\section*{Column tilt from the angular dependence of film density}

\subsection*{Premises and conventions}

I want the direction in which columns grow in an obliquely deposited film, given how the film density varies with incidence angle. The substrate is the plane $z=0$, with its normal along $+z$. The vapour arrives as a uniform parallel beam, and the unit vector pointing back to the source is
\begin{equation}
\mathbf s=(\sin\alpha,\,0,\,\cos\alpha),\qquad 0<\alpha<\pi/2 .
\end{equation}
The column angle $\beta$ is measured from the substrate normal, positive towards the source, with $-\pi/2<\beta<\pi/2$. All angles in formulas are in radians.

My premises are these.

\begin{enumerate}
\item The beam carries a mass flux $J$, defined as mass per unit time and per unit area perpendicular to the beam. All arriving material stays where it lands on the coarse-grained scale.
\item The coarse-grained surface is a smooth height function $z=h(x,y,t)$, every part of which sees the beam. Shadowing on finer scales enters through the porosity, hence through the density.
\item The density $\rho$ of newly formed film is a positive, differentiable function of the local incidence angle $\theta$ alone. It does not change after the growth front has passed.
\item Column boundaries follow the characteristics of the resulting growth law.
\end{enumerate}

\subsection*{The growth law}

I first take a profile $h(x,t)$ that is uniform along $y$. Let $p=\partial h/\partial x=\tan\varphi$ be its slope. In the $(x,z)$ plane the outward unit normal is $\mathbf n=(-\sin\varphi,\cos\varphi)$, so the local incidence angle obeys
\begin{equation}
\cos\theta=\mathbf s\cdot\mathbf n=\cos\alpha\cos\varphi-\sin\alpha\sin\varphi=\cos(\alpha+\varphi).
\end{equation}
For slopes with $0<\alpha+\varphi<\pi/2$ this gives $\theta=\alpha+\varphi$.

During $dt$ a surface element of area $dA$ receives the mass $J\cos\theta\,dA\,dt$. If the surface advances along its normal at speed $v$, it sweeps out the volume $v\,dA\,dt$, which is filled at density $\rho(\theta)$. Mass conservation therefore requires
\begin{equation}
v(\theta)=\frac{J\cos\theta}{\rho(\theta)} .
\label{eq:v}
\end{equation}
A vertical displacement $h_t\,dt$ has the normal component $h_t\cos\varphi\,dt$, and this must equal $v\,dt$. Hence $h_t=v/\cos\varphi$. Since $\cos(\alpha+\varphi)/\cos\varphi=\cos\alpha-p\sin\alpha$, I obtain
\begin{equation}
\frac{\partial h}{\partial t}=G(p),\qquad
G(p)=\frac{J(\cos\alpha-p\sin\alpha)}{\rho(\alpha+\arctan p)} .
\label{eq:G}
\end{equation}

The numerator is the mass arriving per unit substrate area, corrected for slope. The denominator converts it to volume. 

\subsection*{Characteristics}

Differentiating \eqref{eq:G} with respect to $x$ gives
\begin{equation}
\frac{\partial p}{\partial t}=G'(p)\,\frac{\partial p}{\partial x}.
\end{equation}
Along a path $x(t)$ the slope changes at the rate $p_t+p_x\,\dot x=p_x\,(G'(p)+\dot x)$. This vanishes if
\begin{equation}
\dot x=-G'(p).
\label{eq:xdot}
\end{equation}
So $p$ is constant on such a path, and so is its velocity. The height of the surface point carried along the path changes at the rate
\begin{equation}
\dot z=h_t+p\,\dot x=G(p)-p\,G'(p).
\label{eq:zdot}
\end{equation}
Equations \eqref{eq:xdot} and \eqref{eq:zdot} describe straight lines in the film for as long as the profile stays smooth.

\subsection*{Column angle on a film that is flat on average}

For a mean surface parallel to the substrate I set $p=0$. The characteristic then has velocity components $\dot x=-G'(0)$ and $\dot z=G(0)$, so
\begin{equation}
\tan\beta=\frac{\dot x}{\dot z}=-\frac{G'(0)}{G(0)} .
\end{equation}
The logarithmic derivative of \eqref{eq:G} is
\begin{equation}
\frac{G'(p)}{G(p)}=-\frac{\sin\alpha}{\cos\alpha-p\sin\alpha}
-\frac{1}{1+p^2}\,\frac{\rho'(\theta)}{\rho(\theta)},\qquad \theta=\alpha+\arctan p .
\end{equation}
At $p=0$, where $\theta=\alpha$, this yields
\begin{equation}
\boxed{\;\tan\beta=\tan\alpha+\frac{d\ln\rho}{d\alpha}\;}
\label{eq:main}
\end{equation}

To see what moves along this line, I write $h=G(0)t+\eta(x,t)$ with a small bump $\eta$. To first order in $\eta$, equation \eqref{eq:G} becomes $\eta_t=G'(0)\,\eta_x$, whose solution is $\eta(x,t)=\eta_0(x+G'(0)t)$. The bump keeps its shape and drifts at $-G'(0)$ while the film thickens at $G(0)$. Its trace in the film is tilted by $\beta$.

I still have to check for drift along $y$. With a second slope $q=\partial h/\partial y$, the numerator of $G$ stays the same, while the incidence angle obeys
\begin{equation}
\cos\theta=\frac{\cos\alpha-p\sin\alpha}{\sqrt{1+p^2+q^2}} .
\end{equation}
The right-hand side is even in $q$, so its $q$ derivative vanishes at $q=0$. Because $\sin\theta\neq0$, it follows that $\partial\theta/\partial q=0$ there, and therefore $\partial G/\partial q=0$. A small bump on the flat film has no drift along $y$, and the column lies in the plane of incidence.

\subsection*{The same law on a tilted surface}

Premise 3 refers to the local angle, so the tilt measured from the local normal should depend on $\theta$ alone. I check this by writing $G=v(\alpha+\varphi)/\cos\varphi$ and using $d\varphi/dp=\cos^2\varphi$:
\begin{equation}
G'(p)=v'(\theta)\cos\varphi+v(\theta)\sin\varphi .
\end{equation}
Inserting this into \eqref{eq:xdot} and \eqref{eq:zdot} gives
\begin{equation}
\dot x=-v'\cos\varphi-v\sin\varphi,\qquad
\dot z=v\cos\varphi-v'\sin\varphi .
\end{equation}
With the unit tangent $\mathbf t=(\cos\varphi,\sin\varphi)$, the two components combine to
\begin{equation}
(\dot x,\dot z)=v(\theta)\,\mathbf n-v'(\theta)\,\mathbf t .
\end{equation}
Since $\mathbf s\cdot\mathbf t=\sin\theta>0$, the tangent points to the source side. The tilt from the local normal towards the source thus has the tangent $-v'/v=\tan\theta+\rho'(\theta)/\rho(\theta)$. This is \eqref{eq:main} with $\alpha$ replaced by $\theta$.

\subsection*{Reading the result}

Because $\tan\alpha=-d\ln\cos\alpha/d\alpha$, equation \eqref{eq:main} can be written as a single derivative:
\begin{equation}
\tan\beta=\frac{d}{d\alpha}\ln\frac{\rho(\alpha)}{\cos\alpha}
=-\frac{d\ln v(\alpha)}{d\alpha},
\label{eq:single}
\end{equation}
where the second form is taken at fixed $J$. The column angle is set by how fast the thickness growth rate falls with incidence angle. A constant factor in $\rho$ drops out, so relative densities suffice.

Three consequences follow:
\begin{itemize}
\item If $\rho$ is constant, then $\beta=\alpha$ and the columns point at the source.
\item If $d\rho/d\alpha<0$, then $\beta<\alpha$. The columns stand closer to the normal than the beam if also $\beta>-\alpha$, that is, if $d\ln\rho/d\alpha>-2\tan\alpha$.
\item The columns lean towards the source, $\beta>0$, when $\rho/\cos\alpha$ has a positive derivative. For $\rho\propto\cos\alpha$ they stand upright.
\end{itemize}

\subsection*{The density that gives half the incidence angle}

Now I take the density, relative to its value at normal incidence, to be
\begin{equation}
\frac{\rho(\alpha)}{\rho(0)}=\frac{2\cos\alpha}{1+\cos\alpha}.
\label{eq:half}
\end{equation}
Its logarithmic derivative is
\begin{equation}
\frac{d\ln\rho}{d\alpha}=-\tan\alpha+\frac{\sin\alpha}{1+\cos\alpha}
=-\tan\alpha+\tan\frac{\alpha}{2}.
\end{equation}
The last step uses $\sin\alpha=2\sin(\alpha/2)\cos(\alpha/2)$ and $1+\cos\alpha=2\cos^2(\alpha/2)$. In \eqref{eq:main} the terms $\tan\alpha$ cancel, which leaves $\tan\beta=\tan(\alpha/2)$. Both angles lie in the interval where the tangent is one-to-one, so
\begin{equation}
\beta=\frac{\alpha}{2}.
\end{equation}

The converse also holds. Integrating \eqref{eq:single} from normal incidence, with $\rho$ continuous there, gives
\begin{equation}
\frac{\rho(\alpha)}{\rho(0)}=\cos\alpha\,
\exp\!\left(\int_0^{\alpha}\tan\beta(u)\,du\right).
\end{equation}
For $\beta(u)=u/2$ the integral is $-2\ln\cos(\alpha/2)$. The density is then $\cos\alpha/\cos^2(\alpha/2)$, which is \eqref{eq:half}. Within the premises, a half-angle tilt at all incidence angles and the density \eqref{eq:half} imply each other.

A different density gives a different rule. For $\rho\propto\sqrt{\cos\alpha}$, equation \eqref{eq:main} gives $\tan\beta=\tfrac12\tan\alpha$.

\subsection*{Numerical illustration: a model silicon film}

I consider a model silicon film with density readings at $60^\circ$, $70^\circ$ and $80^\circ$. The readings are assumed: relative to one fixed reference density they are $\rho_1=0.68$, $\rho_2=0.53$ and $\rho_3=0.32$. The angles below are therefore results for the model.

Integrating \eqref{eq:single} between two incidence angles $\alpha_i<\alpha_j$ gives the mean of $\tan\beta$ over the interval without any interpolation:
\begin{equation}
T_{ij}=\frac{1}{\alpha_j-\alpha_i}\int_{\alpha_i}^{\alpha_j}\tan\beta\,d\alpha
=\frac{1}{\alpha_j-\alpha_i}\,
\ln\frac{\rho_j\cos\alpha_i}{\rho_i\cos\alpha_j}.
\label{eq:T}
\end{equation}
The readings give

\begin{center}
\begin{tabular}{lcc}
interval & $T_{ij}$ & $\arctan T_{ij}$ \\ \hline
$60^\circ$ to $70^\circ$ & $0.748$ & $36.8^\circ$ \\
$70^\circ$ to $80^\circ$ & $0.993$ & $44.8^\circ$ \\
$60^\circ$ to $80^\circ$ & $0.870$ & $41.0^\circ$
\end{tabular}
\end{center}

For a value at the middle angle I pass a parabola in $\alpha$ through the three values of $\ln(\rho/\cos\alpha)$. The angles are equally spaced, so the slope of the parabola at the middle one is $T_{13}$. The estimate is
\begin{equation}
\beta(70^\circ)=\arctan T_{13}=41.0^\circ .
\end{equation}

I difference $\ln(\rho/\cos\alpha)$ rather than $\ln\rho$ for a reason that the density \eqref{eq:half} makes visible. Its column angle at $70^\circ$ is $35^\circ$. Sampled at the two outer angles, it gives $35.1^\circ$ through \eqref{eq:T}. Differencing $\ln\rho$ alone and then adding $\tan\alpha_2$ gives $22.8^\circ$. In this test, the error in $\tan\beta$ from \eqref{eq:T} is less than a tenth of the error from the second procedure.

Finally, I assume independent relative standard uncertainties $u=0.02$ in the density readings and exact incidence angles. Linear propagation through \eqref{eq:T} and the arctangent gives
\begin{equation}
\sigma_T=\frac{\sqrt2\,u}{\alpha_3-\alpha_1}=0.0810,\qquad
\sigma_\beta=\frac{\sigma_T}{1+T_{13}^2},
\end{equation}
which is $\sigma_\beta=2.64^\circ$ in degrees. The model film's estimated column angle at $70^\circ$ incidence is thus $41.0^\circ\pm2.6^\circ$. It exceeds the half-angle value by more than two of these standard uncertainties.

How does the column angle follow the incidence angle for different density laws, and where does the model film lie among them? The curves show $\beta$ from \eqref{eq:main} for constant density, for $\rho\propto\sqrt{\cos\alpha}$ and for the density \eqref{eq:half}, and the point is the model film's estimate at $70^\circ$. The last two laws nearly coincide at small angles and separate towards grazing incidence, where the model film's point falls between them.

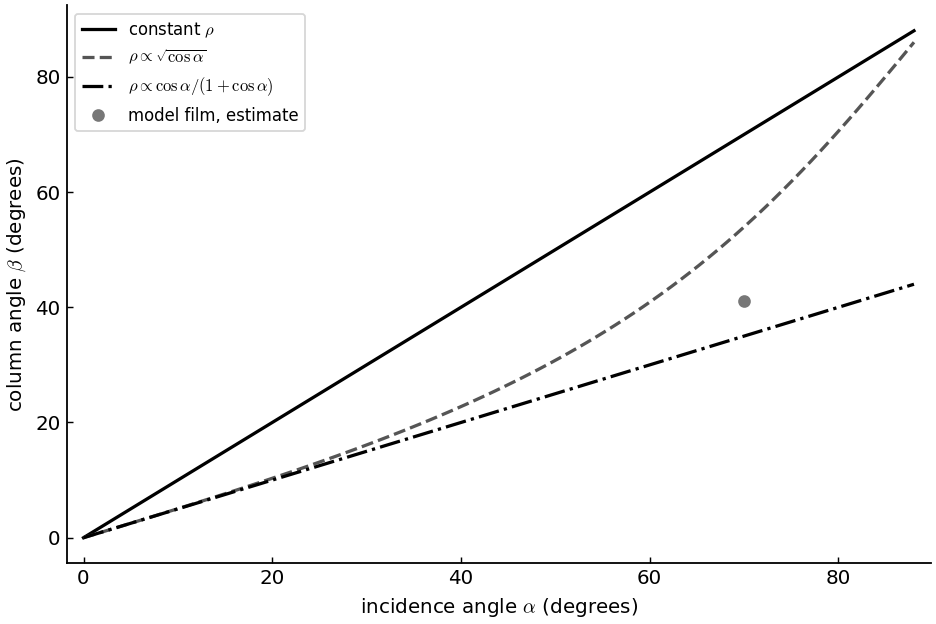

